\textbf{Problem.} I model Ni(100) with a nearest-neighbour embedded-atom energy
\begin{equation}
E_{\rm tot}=\sum_i F(\rho_i)+\tfrac12\sum_{i\neq j}\phi(r_{ij}),\qquad \rho_i=\sum_{j\neq i} f(r_{ij}).
\end{equation}
Data: $C_{12}=154.9$ GPa and $C_{44}=124.2$ GPa (room temperature, compiled by Blaschke); assumed bond length $r_0=0.25$ nm; assumed density $f(r)=f_0e^{-\beta(r/r_0-1)}$ with $\beta=6$. I assume constant $F''$ over the densities involved. Layers stay flat at the bulk in-plane spacing, and $d_{34}$ and deeper spacings stay at the bulk value $d=r_0/\sqrt2$. Find the changes $x_1$ of $d_{12}$ and $x_2$ of $d_{23}$ to harmonic order.

\textbf{Solution.} Below, $f$, $\phi$ and their derivatives without argument are taken at $r_0$, and $F'_b=F'(12f_0)$. Bulk equilibrium requires $\phi'+2F'_bf'=0$, so $\phi_{\rm eff}=\phi+2F'_bf$ has zero slope at $r_0$.

\emph{Force.} Each atom has $n=4$ bonds to each adjacent layer, at $\cos\theta=1/\sqrt2$ to the normal. A top atom lacks $\delta\rho=4f_0$; second-layer atoms have the bulk density. Per surface atom, the varying energy is
\begin{equation}
E=F(\rho_1)+F(\rho_2)+F(\rho_3)+4\phi(r_{12})+4\phi(r_{23}).
\end{equation}
At bulk positions its slope is
\begin{equation}
P=\frac{\partial E}{\partial x_1}=n\cos\theta\,\bigl[F'(\rho_1)-F'_b\bigr]f'=n\cos\theta\,F''\delta\rho\,|f'| ,
\end{equation}
because $f'<0$. For $F''>0$ the force is inward. For $F''=0$ the model reduces to the pair potential $\phi_{\rm eff}$, and $P=0$. The slope $\partial E/\partial x_2$ is zero.

\emph{Stiffness.} I define
\begin{equation}
G=F''(n\cos\theta f')^2=8F''f'^2,\qquad K_p=n\cos^2\theta\,\phi_{\rm eff}''=2\phi_{\rm eff}''.
\end{equation}
Layers 2 and 3 have bulk density, so $\partial^2E/\partial x_2^2=K_2=K_p+2G$. Layer 2 contains both spacings, so $\partial^2E/\partial x_1\partial x_2=G$. For $d_{12}$ the deficit also changes the bond curvature:
\begin{equation}
K_1=K_p+2G-nF''\delta\rho\Bigl(f''\cos^2\theta+\frac{f'\sin^2\theta}{r_0}\Bigr)=K_p+G\Bigl(1+\frac1\beta\Bigr).
\end{equation}
With $f_0=r_0|f'|/\beta$, the force becomes $P=\sqrt2\,Gr_0/\beta$.

\emph{Elastic input.} Under homogeneous strain a bond with direction $\hat{\mathbf u}$ stretches by $r_0\,\hat{\mathbf u}\cdot\varepsilon\hat{\mathbf u}$ to first order. Summing over 12 bonds, with atomic volume $\Omega=r_0^3/\sqrt2$,
\begin{equation}
\Omega C_{44}=\tfrac12r_0^2\phi_{\rm eff}'',\qquad \Omega(C_{12}-C_{44})=16r_0^2F''f'^2 .
\end{equation}
Hence
\begin{align}
K_p&=2\sqrt2\,r_0C_{44}=87.8\ \text{N/m},\\
G&=\frac{r_0(C_{12}-C_{44})}{2\sqrt2}=2.71\ \text{N/m}.
\end{align}
These give $K_1=91.0$ N/m, $K_2=93.2$ N/m and $P=0.160$ nN per surface atom.

\emph{Relaxation.} Setting both slopes to zero gives $K_1x_1+Gx_2=-P$ and $Gx_1+K_2x_2=0$, so
\begin{align}
x_1&=-\frac{PK_2}{K_1K_2-G^2}=-0.01759\ \text{\AA},\\
x_2&=\frac{PG}{K_1K_2-G^2}=0.00051\ \text{\AA}.
\end{align}
Relative to $d=1.77$ \AA, $d_{12}$ contracts by $0.995\,\%$ and $d_{23}$ expands by $0.029\,\%$. These are the model's values, conditional on the assumed $r_0$ and $\beta$.

The curves of $x_1/d$ against $C_{12}$ all cross zero at $C_{12}=C_{44}$, where $F''=0$ and the surface force vanishes. They are drawn for $\beta=4$, $6$ and $8$, with $C_{44}=124.2$ GPa and $r_0=0.25$ nm held fixed. To the right of the crossing, where the nickel value of $C_{12}$ lies, $d_{12}$ contracts, and the contraction is larger for smaller $\beta$.

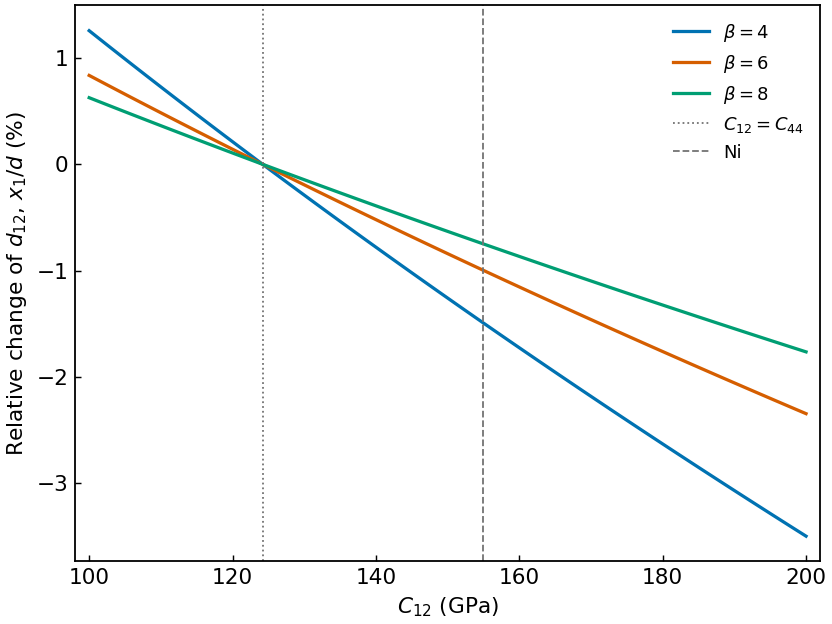

